# Effective segregation coefficient of a capillary-fed ribbon

**Problem.** A ribbon is pulled at constant speed from a meniscus on top of a die. The melt reaches the meniscus from a well-mixed reservoir through a capillary in the die. It carries a dilute solute with equilibrium segregation coefficient $k$.

(a) Derive the steady solute profile and the effective segregation coefficient $k_e$, defined as the ratio of the steady solute content of the ribbon to that of the reservoir.

(b) Show that a long capillary drives $k_e$ towards 1, and find the capillary length that gives a prescribed $k_e$.

(c) Show that the steady state is approached from a uniform melt, and find the length of ribbon that measures the start-up.

(d) Evaluate the results for a model of iron in an edge-defined silicon ribbon.

## Premises and conventions

The coordinate $x$ is fixed to the die and points along the flow, from the inlet at $x=0$ to the growth interface at $x=L$. Flows towards the interface count as positive. The liquid path consists of $N$ sections in series, numbered from the inlet. Section $i$ lies between $x_{i-1}$ and $x_i$ and has length $l_i$, cross-sectional area $A_i$ and flow speed $v_i>0$. The capillary is section 1 and the meniscus is section $N$. The symbols $A(x)$ and $v(x)$ stand for the corresponding step functions.

Concentrations are mass fractions: $w(x,t)$ in the liquid path, $w_0$ in the reservoir and $w_s(t)$ in the solid being formed at time $t$. A bar marks a steady-state value.

1. **One-dimensional transport.** The mass fraction and the speed are uniform over each cross-section. The function $w$ is smooth within a section and continuous at the junctions, which store no solute.
2. **No sources or sinks.** No solute crosses the walls or the free surface, and none precipitates.
3. **Steady flow.** The geometry and the pulling speed $V$ are constant. The liquid has constant density $\rho$, and the ribbon has constant density $\rho_s$ and cross-sectional area $A_s$.
4. **Fick's law.** The solute diffuses relative to the moving liquid with one constant coefficient $D>0$ in all sections.
5. **Local equilibrium.** The interface is planar and stays at $x=L$. There $w_s=k\,w(L,t)$ with constant $k>0$. The solute does not diffuse in the solid.
6. **Well-mixed reservoir.** The reservoir holds the inlet at the constant value $w(0,t)=w_0>0$.

These six premises define the range of validity of all that follows.

## (a) The steady state

### Step 1. Flow speeds

By premise 3 no mass accumulates in any section. The same mass flow $\dot m$ therefore passes through every section and leaves as ribbon:

$$\dot m=\rho A_i v_i=\rho_s A_s V,\qquad v_i=\frac{\rho_s}{\rho}\,\frac{A_s}{A_i}\,V. \tag{1}$$

The speed in a section is thus set by the pulling speed, the density ratio and the area ratio.

### Step 2. Solute balance

Let $J(x,t)$ be the mass of solute that crosses the whole section at $x$ per unit time. The moving liquid carries $\dot m w$, and by premise 4 diffusion adds $-\rho AD\,\partial w/\partial x$:

$$J=\dot m\,w-\rho AD\,\frac{\partial w}{\partial x}. \tag{2}$$

A slice of thickness $dx$ holds the solute mass $\rho Aw\,dx$. By premise 2 this mass changes at the rate $J(x)-J(x+dx)$, so

$$\rho A\,\frac{\partial w}{\partial t}=-\frac{\partial J}{\partial x}. \tag{3}$$

Since a junction stores no solute, $J$ is continuous there. Both $w$ and $\dot m$ are continuous as well, so (2) makes the product $A\,\partial w/\partial x$ continuous. The slope of the profile changes at a junction in inverse proportion to the area.

### Step 3. Boundary conditions

At the inlet premise 6 fixes the mass fraction. At the interface the solute that arrives passes into the solid. The solid carries it away by its motion, with no diffusive part, at the rate $\rho_sA_sVw_s=\dot m\,w_s$. With premise 5 the two conditions are

$$w(0,t)=w_0,\qquad J(L,t)=\dot m\,w_s=\dot m\,k\,w(L,t). \tag{4}$$

Inserting (2) into the second condition and dividing by $\rho A_N$ gives

$$D\,\frac{\partial w}{\partial x}\bigg|_{L}=v_N\,(1-k)\,w(L,t).$$

For $k<1$ the slope is positive. The rejected solute enriches the liquid at the interface and diffuses back against the flow.

### Step 4. The Péclet coordinate

Define the Péclet number of each section, their sum, and a dimensionless coordinate:

$$P_i=\frac{v_il_i}{D},\qquad P=\sum_{i=1}^{N}P_i,\qquad p(x)=\int_0^x\frac{v(x')}{D}\,dx'. \tag{5}$$

Because $v>0$, the coordinate $p$ increases with $x$, from $0$ at the inlet to $P$ at the interface. At the end of section $i$ it has the value $p_i=P_1+\dots+P_i$, with $p_0=0$. The chain rule and (1) give

$$\rho AD\,\frac{\partial}{\partial x}=\rho Av\,\frac{\partial}{\partial p}=\dot m\,\frac{\partial}{\partial p}.$$

The solute flow (2) then takes the same form in every section:

$$J=\dot m\left(w-\frac{\partial w}{\partial p}\right). \tag{6}$$

### Step 5. Integration through the sections

In the steady state the left side of (3) vanishes, so $J$ is constant within each section. It is continuous at the junctions and hence has one value along the whole path. By (4) that value is $\dot m\,\bar w_s$. Equation (6) becomes

$$\frac{d\bar w}{dp}=\bar w-\bar w_s. \tag{7}$$

Since $\bar w_s$ is a constant, (7) is equivalent to

$$\frac{d}{dp}\left[e^{-p}\,(\bar w-\bar w_s)\right]=0.$$

Across section $i$ the difference $\bar w-\bar w_s$ is therefore multiplied by $e^{P_i}$:

$$\bar w(x_i)-\bar w_s=\left[\bar w(x_{i-1})-\bar w_s\right]e^{P_i}.$$

The profile is continuous, so the end value of one section is the starting value of the next. The factors multiply and their exponents add. Starting from $\bar w(0)=w_0$,

$$\bar w=\bar w_s+(w_0-\bar w_s)\,e^{p}. \tag{8}$$

### Step 6. The interface condition

The constant $\bar w_s$ is still unknown. At $p=P$ premise 5 requires $\bar w=\bar w_s/k$, so (8) gives

$$\frac{\bar w_s}{k}=\bar w_s+(w_0-\bar w_s)\,e^{P}.$$

Multiply by $k\,e^{-P}$ and collect the terms in $\bar w_s$:

$$\bar w_s\left[k+(1-k)\,e^{-P}\right]=k\,w_0.$$

Call the bracket $\Delta$. It can be written as a sum of a non-negative and a positive term,

$$\Delta=k+(1-k)\,e^{-P}=k\,(1-e^{-P})+e^{-P}>0, \tag{9}$$

so division by it is allowed and the steady solution is unique. With $k_e=\bar w_s/w_0$ the result is

$$\boxed{\,k_e=\frac{k}{k+(1-k)\exp\left(-\dfrac{1}{D}\displaystyle\sum_{i=1}^{N}v_il_i\right)}\,} \tag{10}$$

### Step 7. The profile and its check

From $k_e=k/\Delta$ and (9),

$$1-k_e=\frac{(1-k)\,e^{-P}}{\Delta}. \tag{11}$$

Substituting into (8) gives the steady profile:

$$\frac{\bar w}{w_0}=k_e+(1-k_e)\,e^{p}=\frac{k+(1-k)\,e^{-(P-p)}}{\Delta}. \tag{12}$$

At $p=0$ the numerator equals $\Delta$, so the inlet condition is met. At $p=P$ the numerator equals 1, so $\bar w(L)=w_0/\Delta$ and $k\,\bar w(L)=k_ew_0$, as the interface condition demands. Going upstream within section $i$, the difference $\bar w-\bar w_s$ falls by a factor $e$ over each distance $D/v_i$.

The sections enter (10) through the single number $P$, so their order has no effect on $k_e$. By (1) this number is

$$P=\frac{\rho_sA_sV}{\rho D}\sum_{i=1}^{N}\frac{l_i}{A_i}. \tag{13}$$

Faster pulling, a longer section and a narrower section each raise $P$. For $N=1$, equation (10) is the Burton–Prim–Slichter formula for a layer of thickness $l_1$ crossed at speed $v_1$.

## (b) The long capillary

From here on take $0<k<1$.

### Step 8. Dependence on the Péclet number

For $P>0$ equation (9) gives $k<\Delta<1$, and hence $k<k_e<1$. Differentiating (10) and using (11),

$$\frac{dk_e}{dP}=\frac{k\,(1-k)\,e^{-P}}{\Delta^2}=k_e\,(1-k_e)>0. \tag{14}$$

Thus $k_e$ rises monotonically with $P$. As $P\to0$, $\Delta\to1$ and $k_e\to k$: the interface then sees the composition of the reservoir. For the other limit, put $\Delta>k$ into (11):

$$0<1-k_e<\frac{1-k}{k}\,e^{-P}. \tag{15}$$

Lengthening the capillary at fixed speed makes $P_1=v_1l_1/D$, and with it $P$, grow without bound. The right side of (15) tends to zero, so

$$\lim_{l_1\to\infty}k_e=1,\qquad \lim_{l_1\to\infty}\bar w(L)=\frac{w_0}{k}. \tag{16}$$

Local equilibrium still holds at the interface. The liquid there is enriched by the factor $1/k$, and this compensates the factor $k$ on freezing.

### Step 9. Where the rejected solute goes

By (6) and (7), the diffusive flow directed towards the reservoir is

$$\dot m\,\frac{d\bar w}{dp}=\dot m\,(\bar w-\bar w_s)=\dot m\,w_0\,(1-k_e)\,e^{p}.$$

At the inlet it equals $\dot m\,w_0(1-k_e)$, while the liquid carries $\dot m\,w_0$ inwards. Hence $1-k_e$ is the fraction of the incoming solute that diffusion returns to the reservoir. The diffusive flow at the inlet is $e^{-P}$ times that at the interface. A long capillary suppresses this return, and in the steady state the solute that is not returned leaves with the ribbon.

The reservoir loses mass at the rate $\dot m$ and solute at the net rate $\dot m\,k_ew_0$. Make-up material supplied at the rate $\dot m$ with mass fraction $k_ew_0$ therefore keeps both its mass and its composition constant in the steady state.

### Step 10. Length for a prescribed value

Dividing (11) by $k_e=k/\Delta$ removes $\Delta$:

$$\frac{1-k_e}{k_e}=\frac{1-k}{k}\,e^{-P}.$$

Set $k_e=f$ with $k<f<1$ and take logarithms. The required total Péclet number is

$$P_f=\ln\frac{f\,(1-k)}{(1-f)\,k}. \tag{17}$$

For $k<1/2$ the value $k_e=1/2$ is reached at $P_{1/2}=\ln[(1-k)/k]$, and (10) can be written as

$$k_e=\frac{1}{1+e^{\,P_{1/2}-P}}.$$

Since $P_{1/2}$ grows without bound as $k\to0$, a large $P$ does not by itself place $k_e$ near 1. The condition is $e^{P-P_{1/2}}\gg1$.

With the other sections fixed, (5) and (17) give the capillary length

$$l_{1,f}=\frac{D}{v_1}\left(P_f-\sum_{i=2}^{N}P_i\right). \tag{18}$$

If the bracket is negative, the other sections already give $k_e>f$.

## (c) Approach to the steady state

### Step 11. The deviation

Let growth start at $t=0$ with the uniform melt $w(x,0)=w_0$, so that the first solid has the mass fraction $kw_0$. Define the deviation $u=\bar w-w$. Equations (3), (4) and (6) are linear, and both $\bar w$ and $w$ satisfy them. Subtraction gives

$$\rho A\,\frac{\partial u}{\partial t}=-\frac{\partial J_u}{\partial x},\qquad u(0,t)=0,\qquad J_u(L,t)=\dot m\,k\,u(L,t), \tag{19}$$

where, with $g=e^{-p}u$,

$$J_u=\dot m\left(u-\frac{\partial u}{\partial p}\right)=-\dot m\,e^{p}\,\frac{\partial g}{\partial p}. \tag{20}$$

Both $g$ and $J_u$ are continuous at the junctions, so the junctions add no terms in an integration by parts. By (12) the initial deviation is

$$u(x,0)=w_0\,(1-k_e)\,(e^{p}-1). \tag{21}$$

### Step 12. Decay of the deviation

Introduce the two non-negative quantities

$$E=\int_0^L\rho A\,e^{p}g^2\,dx,\qquad G=\int_0^Pe^{p}\left(\frac{\partial g}{\partial p}\right)^2dp.$$

Differentiate $E$, use $e^{p}\,\partial g/\partial t=\partial u/\partial t$ and (19), and integrate by parts. The inlet term vanishes because $g(0,t)=0$, and (20) turns the remaining integral into $G$:

$$\frac{dE}{dt}=-2\int_0^Lg\,\frac{\partial J_u}{\partial x}\,dx=-2\dot m\,k\,e^{P}g(L,t)^2-2\dot m\,G\le-2\dot m\,G.$$

Next write $g$ as the integral of its derivative from the inlet. The Cauchy–Schwarz inequality gives

$$g^2=\left(\int_0^pe^{-p'/2}\;e^{p'/2}\,\frac{\partial g}{\partial p'}\,dp'\right)^2\le(1-e^{-p})\,G\le G.$$

Hence $E\le BG$ with the finite constant $B=\int_0^L\rho A\,e^{p}\,dx$. The two inequalities combine to $dE/dt\le-2\dot mE/B$, so

$$E(t)\le E(0)\,e^{-2\dot mt/B}.$$

The deviation therefore tends to zero in the mean square, and the melt approaches the steady profile (12).

### Step 13. The start-up deficit

Define the start-up time $\tau$ as the time-integrated shortfall of the solid's mass fraction, divided by the initial shortfall. Because $\bar w_s-w_s(t)=k\,u(L,t)$,

$$\tau=\int_0^\infty\frac{\bar w_s-w_s(t)}{\bar w_s-kw_0}\,dt=\frac{1}{u(L,0)}\int_0^\infty u(L,t)\,dt. \tag{22}$$

The corresponding ribbon length is $\Lambda=V\tau$. By this definition the ribbon lacks as much solute as it would if the first length $\Lambda$ had grown with the mass fraction $kw_0$ and the rest with $k_ew_0$.

The flow $J_u$ at the inlet is unknown. To remove it from the balance, weight the deviation with $1-e^{-p}$, which vanishes there:

$$M(t)=\int_0^L\rho A\,(1-e^{-p})\,u\,dx.$$

Use (19) and integrate by parts:

$$\frac{dM}{dt}=-(1-e^{-P})\,J_u(L,t)+\int_0^Pe^{-p}J_u\,dp.$$

By (20) the last integral equals $-\dot m\,g(L,t)=-\dot m\,e^{-P}u(L,t)$. With the interface condition in (19) and the second form of $\Delta$ in (9),

$$\frac{dM}{dt}=-\dot m\left[k\,(1-e^{-P})+e^{-P}\right]u(L,t)=-\dot m\,\Delta\,u(L,t).$$

Since $E\to0$, the Cauchy–Schwarz inequality gives $M\to0$. Integration over all times then yields

$$\int_0^\infty u(L,t)\,dt=\frac{M(0)}{\dot m\,\Delta}. \tag{23}$$

### Step 14. Evaluation

Insert (21) into $M(0)$. In section $i$ the measure is $\rho A\,dx/\dot m=dx/v_i=(D/v_i^2)\,dp$, and the integrand contains the product

$$(1-e^{-p})(e^{p}-1)=2\,(\cosh p-1),$$

whose antiderivative is $2(\sinh p-p)$. The factor $w_0(1-k_e)$ cancels between (23) and $u(L,0)$ in (22), leaving

$$\tau=\frac{2}{(e^{P}-1)\,\Delta}\sum_{i=1}^{N}\frac{D}{v_i^2}\left(\sinh p_i-\sinh p_{i-1}-P_i\right). \tag{24}$$

Take two sections, a capillary and a meniscus, and let $P_1\to\infty$ at fixed $P_2$ and fixed speeds. Then $\Delta\to k$, $2e^{-P}\sinh p_1\to e^{-P_2}$, $2e^{-P}\sinh p_2\to1$ and $P_ie^{-P}\to0$. Equation (24) tends to

$$\tau_\infty=\frac{D}{k}\left(\frac{e^{-P_2}}{v_1^2}+\frac{1-e^{-P_2}}{v_2^2}\right). \tag{25}$$

With a long capillary the steady ribbon has the composition of the reservoir whatever the value of $k$, while the start-up time is proportional to $1/k$.

## (d) Numerical illustration: iron in an edge-defined silicon ribbon

**Model.** Iron in molten silicon is represented by a solute with the assumed values $k$ = 1 × 10⁻⁵ and $D$ = 1 × 10⁻⁸ m²/s. The density ratio is assumed to be $\rho_s/\rho$ = 0.9. The meniscus is represented by one uniform section with an assumed thickness $d_2$ = 0.5 mm and an assumed height $l_2$ = 0.3 mm. All results below belong to this model.

**Conditions.** A ribbon of thickness $d_s$ = 0.3 mm is pulled at $V$ = 0.3 mm/s. The capillary is a slot with gap $d_1$ = 0.4 mm and length $l_1$ = 20 mm. The reservoir holds the iron mass fraction $w_0$ = 1 × 10⁻⁹. Slot, meniscus and ribbon have the same width, so $A_s/A_i=d_s/d_i$.

**Speeds and Péclet numbers.** Equations (1) and (5) give:

| Section | $v_i$ (mm/s) | $D/v_i$ (mm) | $P_i$ |
|---|---|---|---|
| 1, capillary | 0.2025 | 0.0494 | 405.00 |
| 2, meniscus | 0.1620 | 0.0617 | 4.86 |

The total is $P$ = 409.86.

**Required capillary length.** By (17), $k_e=1/2$ requires $P_{1/2}$ = 11.5. The meniscus supplies less than this, although its Péclet number exceeds 1. By (18) the remainder is supplied by a capillary of length 0.329 mm. The target $f$ = 0.99 requires $P_f$ = 16.1 and a capillary of length 0.555 mm, which is shorter than the given slot.

How long must the capillary be to bring $k_e$ close to 1, and how much does that length depend on $k$? The figure shows (10) against $l_1$ for the model value $k$ = 1 × 10⁻⁵ and for $k$ = 0.001 and 1 × 10⁻⁷, with the speeds and the meniscus ($P_2$ = 4.86) held fixed. While $k_e\ll1$, each curve rises by a factor $e$ over each length $D/v_1$ = 0.0494 mm before it levels off at 1, so a tenfold smaller $k$ requires only about 0.11 mm more capillary.

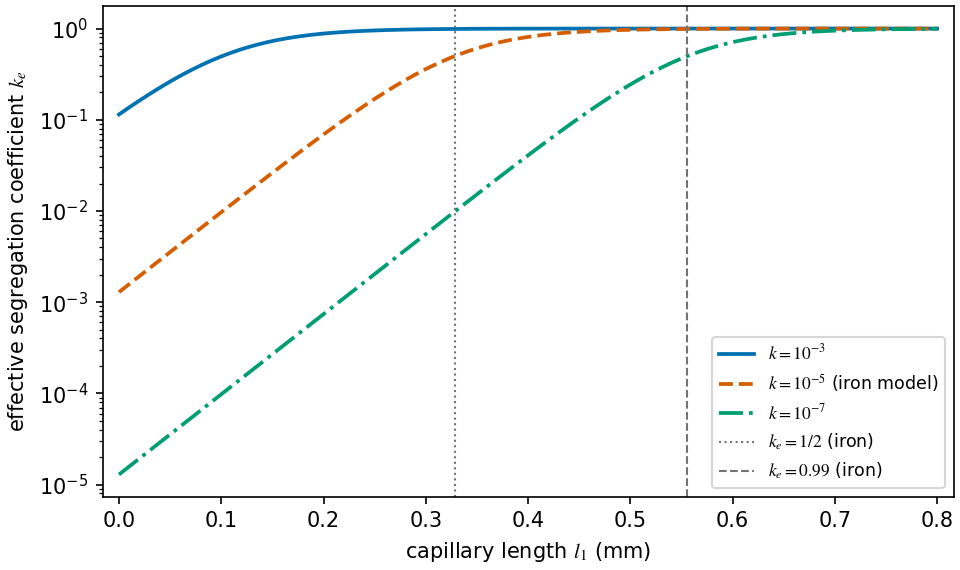

**Dependence on the capillary length.** With all other inputs fixed, equations (10), (12) and (24) give the following values. The first row describes a meniscus fed directly from the well-mixed reservoir, and the last row the given die.

| $l_1$ (mm) | $P$ | $k_e$ | $\bar w(L)/w_0$ | $\Lambda$ (m) |
|---|---|---|---|---|
| 0 | 4.86 | 0.00129 | 129 | 0.0137 |
| 0.2 | 8.91 | 0.0690 | 6900 | 0.785 |
| 0.4 | 12.96 | 0.810 | 8.10 × 10⁴ | 9.23 |
| 0.6 | 17.01 | 0.996 | 9.96 × 10⁴ | 11.4 |
| 20 | 409.86 | 1 | 1.00 × 10⁵ | 11.4 |

**Result for the given die.** Equation (11) gives $\log_{10}(1-k_e)$ = -173.0, so $k_e$ = 1 to the figures shown. In the steady state the liquid at the interface holds the iron mass fraction 1.00 × 10⁻⁴ and the ribbon holds 1.00 × 10⁻⁹, compared with $kw_0$ = 1.00 × 10⁻¹⁴ in the first solid.

The start-up time from (24) is $\tau$ = 3.80 × 10⁴ s, which agrees with the limit (25) to the figures shown. The model ribbon thus passes through a start-up of equivalent length $\Lambda$ = 11.4 m and tends to a steady state in which it carries the iron mass fraction of the reservoir.